Resuspension of silica particles in a purged steel gas line: response to changed conditions

PROBLEM

The wall of a steel gas line carries N₀ = 10⁶ silica particles at t = 0, when a turbulent nitrogen purge of speed U starts. Treat it as the following model system. Each particle has a fixed adhesion barrier Q and leaves, independently of the others, with the probability per unit time

k(Q) = f exp(−Q/E),

where f is the attempt frequency and E is the fluctuation energy supplied by the flow. A released particle does not return, and no new particles arrive. The initial barriers have a density g(Q), normalised to 1 on Q > 0, which is taken to be lognormal with median Qₘ and logarithmic width s:

g(Q) = exp{−[ln(Q/Qₘ)]²/(2s²)} / (√(2π) s Q).

The parameters are assumed, so all numerical results belong to the model: f = 1000 s⁻¹, Qₘ = 4000 eV, s = 0.8, and E = E₀ = 100 eV at the reference speed U₀. It is also assumed that E is proportional to U² and follows a change of U without delay, and that f is independent of U.

Derive the release rate R(t) for ft ≫ 1, and take its value at t₀ = 1000 s as the reference. Then predict the sign and size of the effect of each of the following changes, made one at a time, first by reasoning and then by calculation.

Change 1. The rate is read at the time 10 t₀.
Change 2. The attempt frequency is multiplied by 10.
Change 3. The speed is 1.2 U₀ from the start (case a), or 4 U₀ from the start (case b).
Change 4. Every barrier is multiplied by 1.5.
Change 5. The width s is multiplied by 1.25 at fixed median.
Change 6. The purge runs at U₀ until t₀, and the speed then jumps to 1.2 U₀ or drops to 0.8 U₀. The rate is read just after the step.

SOLUTION

A. The inverse-time law

A particle with barrier Q is still on the wall at time t with probability exp(−kt). The number remaining and the release rate R = −dN/dt are therefore

N(t) = N₀ ∫ g(Q) exp(−kt) dQ,   (1)

R(t) = N₀ ∫ g(Q) k exp(−kt) dQ,   (2)

with both integrals taken over Q > 0. Define

L = ln(ft),   Q* = E L,   x = (Q − Q*)/E.

Then kt = exp(−x), and the survival probability is exp(−e⁻ˣ). It rises from near 0 to near 1 within a few units of x around x = 0. Thus Q* marks a front on the barrier axis: particles several E below it have left, and particles several E above it remain. In terms of x, equation (2) reads

R(t) = (N₀E/t) ∫ g(Q* + Ex) w(x) dx,   w(x) = exp(−x − e⁻ˣ),   (3)

with x running from −L to ∞.

The weight w is the derivative of exp(−e⁻ˣ). Its integral over the whole real axis is 1, and the part lying below x = −L is exp(−ft). For ft ≫ 1 we may therefore extend the integrals of w and its moments to −∞. The substitution y = e⁻ˣ gives, for r > 0 and integration over the whole axis,

∫ exp(−rx − e⁻ˣ) dx = Γ(r).   (4)

Differentiating once and twice with respect to r at r = 1 shows that w has the mean −Γ′(1) = γ and the second moment Γ″(1) = γ² + π²/6, where γ = 0.5772 is Euler's constant. The variance is π²/6, so the particles being released come from a band of barriers whose width is of order E.

If g varies little over this band, it can be taken out of the integral (3) at Q*:

R(t) ≈ N₀ E g(E ln(ft)) / t.   (5)

This is the number of particles per unit barrier at the front, N₀g(Q*), times the speed of the front, dQ*/dt = E/t. Expanding g to second order about Q* multiplies (5) by

C = 1 + γb + (γ² + π²/6) c/2,   b = E g′(Q*)/g(Q*),   c = E² g″(Q*)/g(Q*).   (6)

To this order, slow variation of g means |b| ≪ 1 and |c| ≪ 1.

B. The reference state and its sensitivities

For the lognormal density, measure the position of the front by z = ln(Q*/Qₘ)/s, which is negative below the median. Equation (5) becomes

R(t) ≈ N₀ exp(−z²/2) / (√(2π) s L t),   (7)

and differentiation of g gives

b = −(1 + z/s)/L,   c = b² − b/L − 1/(sL)².

In the reference state ft₀ = 1.0 × 10⁶, L = 13.8, Q* = 1382 eV and z = −1.33. Hence b = 0.0479 and c = −0.00936, and the conditions of (5) are met. Equation (7) gives R = 14.93 particles per second. The factor C = 1.018 raises this to 15.20 per second, and numerical integration of (3) gives 15.21 per second.

Define the sensitivity to a parameter p as S(p) = ∂ln R/∂ln p, with the other parameters fixed. By (5), ln R = ln N₀ + ln E + ln g(EL) − ln t, so for any slowly varying g

S(t) = −1 + b,   S(f) = b,   S(E) = 1 + bL.   (8)

Time and frequency move the front through a logarithm, whereas E moves it in proportion. This is why b enters S(E) multiplied by L. For the lognormal density, (7) gives

S(E) = −z/s,   S(Qₘ) = z/s,   S(s) = z² − 1.   (9)

If p is multiplied by λ and the sensitivity is held at its reference value, R is multiplied by λ^S(p). We call this the slope estimate.

C. Predictions by reasoning for changes 1 to 5

Change 1: later reading. The speed E/t of the front falls by a factor of 10, so the rate falls by about this factor. Meanwhile the front advances by E₀ ln 10 = 230 eV. It lies below the maximum of g, which is at Qₘ exp(−s²) = 2109 eV, so it moves into a higher density, and this offsets a small part of the fall. With S(t) = −0.952, the slope estimate of the rate ratio is 0.112.

Change 2: higher attempt frequency. Every particle now has a rate k that is 10 times larger, but the particles at the old front have left before t₀. The new front lies higher by the same E₀ ln 10 as in change 1, and its speed E/t₀ is unchanged. The whole effect comes from the slope of g. Since b is small and positive, we predict a slight increase, with the slope estimate 1.12. Equation (3) shows that tR depends on f and t through their product, so the ratio for change 2 must be 10 times that for change 1.

Change 3: faster purge from the start. A larger E makes the front move faster and also places it at a higher barrier. The two effects combine as E g(Q*) = Q* g(Q*)/L. At fixed L the rate thus follows Q g(Q), the density per unit ln Q, which is a Gaussian in ln Q centred on the median. The rate rises with speed while the front is below the median and falls once it has passed it.

With Q* denoting the reference front, the rate at t₀ is greatest at U/U₀ = √(Qₘ/Q*) = 1.70. By the symmetry of the Gaussian it returns to the reference value at U/U₀ = Qₘ/Q* = 2.90.

In case a, E is multiplied by 1.44 and the front stays below the median. The rate rises, and with S(E) = 1.66 the slope estimate is 1.83. In case b, E is multiplied by 16 and the speed exceeds 2.90 U₀. The front lies at z = 2.14, farther from the median than the reference front, so the rate is lower than the reference rate. No slope estimate is made here, because S(E) changes sign along the way.

Change 4: stronger adhesion. The rate k depends on Q and E through Q/E. Multiplying every barrier by 1.5 therefore has the same effect as dividing E by 1.5. The front moves farther into the sparse lower tail of the distribution, and the rate falls. With S(Qₘ) = −1.66, the slope estimate is 0.510.

Change 5: broader distribution. Broadening lowers the peak of the Gaussian in ln Q and fills its tails. By (9), the second effect prevails at the front when |z| > 1, as is the case here. The rate rises, and with S(s) = 0.766 the slope estimate is 1.19. The sensitivity decreases as s grows and vanishes at s = |ln(Q*/Qₘ)| = 1.06, so the increase will be smaller than this estimate.

D. Calculation for changes 1 to 5

Let a prime now mark a quantity after the change. From (7),

R′/R = (s L t)/(s′ L′ t′) × exp[(z² − z′²)/2].   (10)

The last column below is the ratio of the numerical integrals (3) after and before the change, which does not use the slow variation of g.

Change | z′ | Slope estimate | Equation (10) | Integral (3)
1, later reading | −1.14 | 0.112 | 0.109 | 0.108
2, higher frequency | −1.14 | 1.12 | 1.09 | 1.08
3a, speed 1.2 U₀ | −0.873 | 1.83 | 1.65 | 1.62
3b, speed 4 U₀ | 2.14 | none | 0.247 | 0.220
4, higher barriers | −1.84 | 0.510 | 0.448 | 0.461
5, broader distribution | −1.06 | 1.19 | 1.10 | 1.08

Each predicted sign is confirmed. Apart from case 3b, equation (10) agrees with the integral to 2.7 percent or better. In case 3b it is higher by 12 percent. There g falls, and its relative change across the 16 times wider band is larger than in the reference state, with b = −0.266. The term γb in (6) then lowers the rate.

When E is multiplied by λ, equation (10) can be written

ln(R′/R) = S(E) ln λ − (ln λ)²/(2s²).

The first term is the slope estimate and the second is negative. This accounts for the estimates lying above (10) in changes 3a and 4, and for the reversal of sign in case 3b.

Over what range of speeds does a faster purge raise the rate at t₀? The plot shows R′/R from equation (10) and from the integral (3) against the speed U/U₀ applied from the start, with ft₀ = 1.0 × 10⁶, Qₘ = 4000 eV and s = 0.8 held fixed. By (10), the ratio peaks at U/U₀ = 1.70, where the front reaches the median, and falls below 1 beyond U/U₀ = 2.90; the integral has the same shape and returns to 1 at a slightly lower speed.

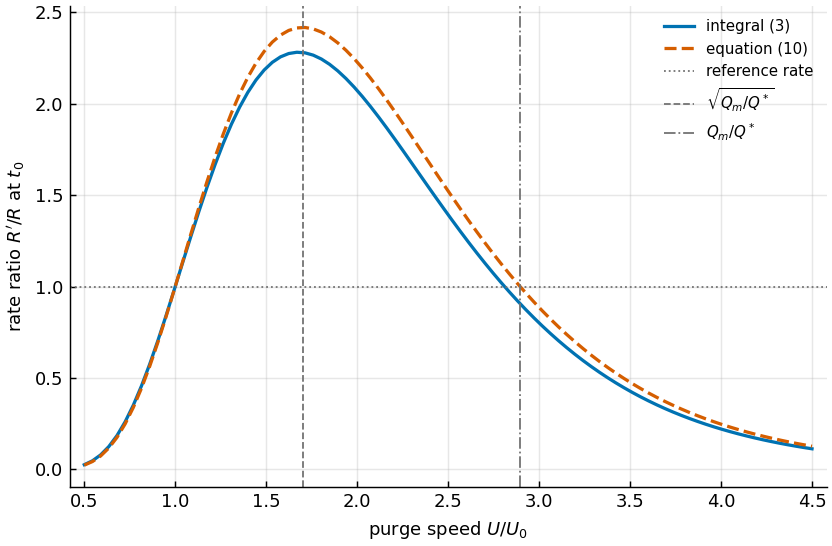

The lower rate in case 3b is a result of depletion. Since ∂k/∂E = kQ/E² is positive for every particle, equation (1) shows that a faster purge leaves fewer particles at every t > 0. At t₀, equation (1) gives a remaining fraction of 89.9 percent at U₀ and 1.5 percent at 4 U₀.

E. Change 6: a sudden step in speed

Reasoning. Let E step from E₀ to E₁ at t₀, and put r = E₀/E₁. Write k₀ and k₁ for the rates of a particle before and after the step, and keep Q* = E₀ ln(ft₀). The population on the wall is the same just before and just after the step, so no shift of the front can compensate the change of k. For a particle at the front,

k₁/k₀ = exp[Q*(1/E₀ − 1/E₁)] = (ft₀)^(1−r).

For the jump, r = 0.694 and this factor is 68.1. For the drop, r = 1.56 and it is 4.22 × 10⁻⁴. We predict a burst in the first case and a strong suppression in the second.

Calculation. At a time τ after the step, the survival probability is exp(−k₀t₀ − k₁τ), so

R = N₀ ∫ g(Q) k₁ exp(−k₀t₀ − k₁τ) dQ.   (11)

With Q = Q* + E₀x we have k₀t₀ = e⁻ˣ and k₁ = exp(−rx)/τ₁, where τ₁ = (ft₀)^r/f is the new mean lifetime of a particle at the front. Set τ = 0, and let g vary little over both E₀ and E₁. Equation (4) then gives R ≈ N₀E₀ g(Q*) Γ(r)/τ₁. Dividing by the rate (5) just before the step gives the ratio

J ≈ Γ(r) (ft₀)^(1−r).   (12)

The barrier density has cancelled. For the jump, (12) gives J = 89.0, and the integrals (11) and (2) give 91.0. For the drop, (12) gives J = 3.75 × 10⁻⁴, and the integrals give 3.65 × 10⁻⁴. The same rise in speed thus multiplies the rate at t₀ by 1.62 when it is applied from the start and by 91.0 when it is applied at t₀.

The time τ₁ sets how long the rate stays near its value just after the step, since for τ ≪ τ₁ the product k₁τ is small near the front. After the drop, τ₁ = 2.37 × 10⁶ s, and at τ = t₀ the integral (11) is still 0.9990 times its initial value.

For τ ≫ τ₁, the particles being released have k₁τ of order 1. For them k₀t₀ = (k₁τ₁)^(1/r) is of order (τ₁/τ)^(1/r), which is small, so (11) reduces to (2) with the energy E₁ and the time τ. The inverse-time law then holds again, with time counted from the step:

R ≈ N₀ E₁ g(E₁ ln(fτ)) / τ.

After the jump, τ₁ = 14.7 s, and at τ = t₀ the integral (11) is 0.9971 times the rate found in case 3a for a line purged at the higher speed from the start.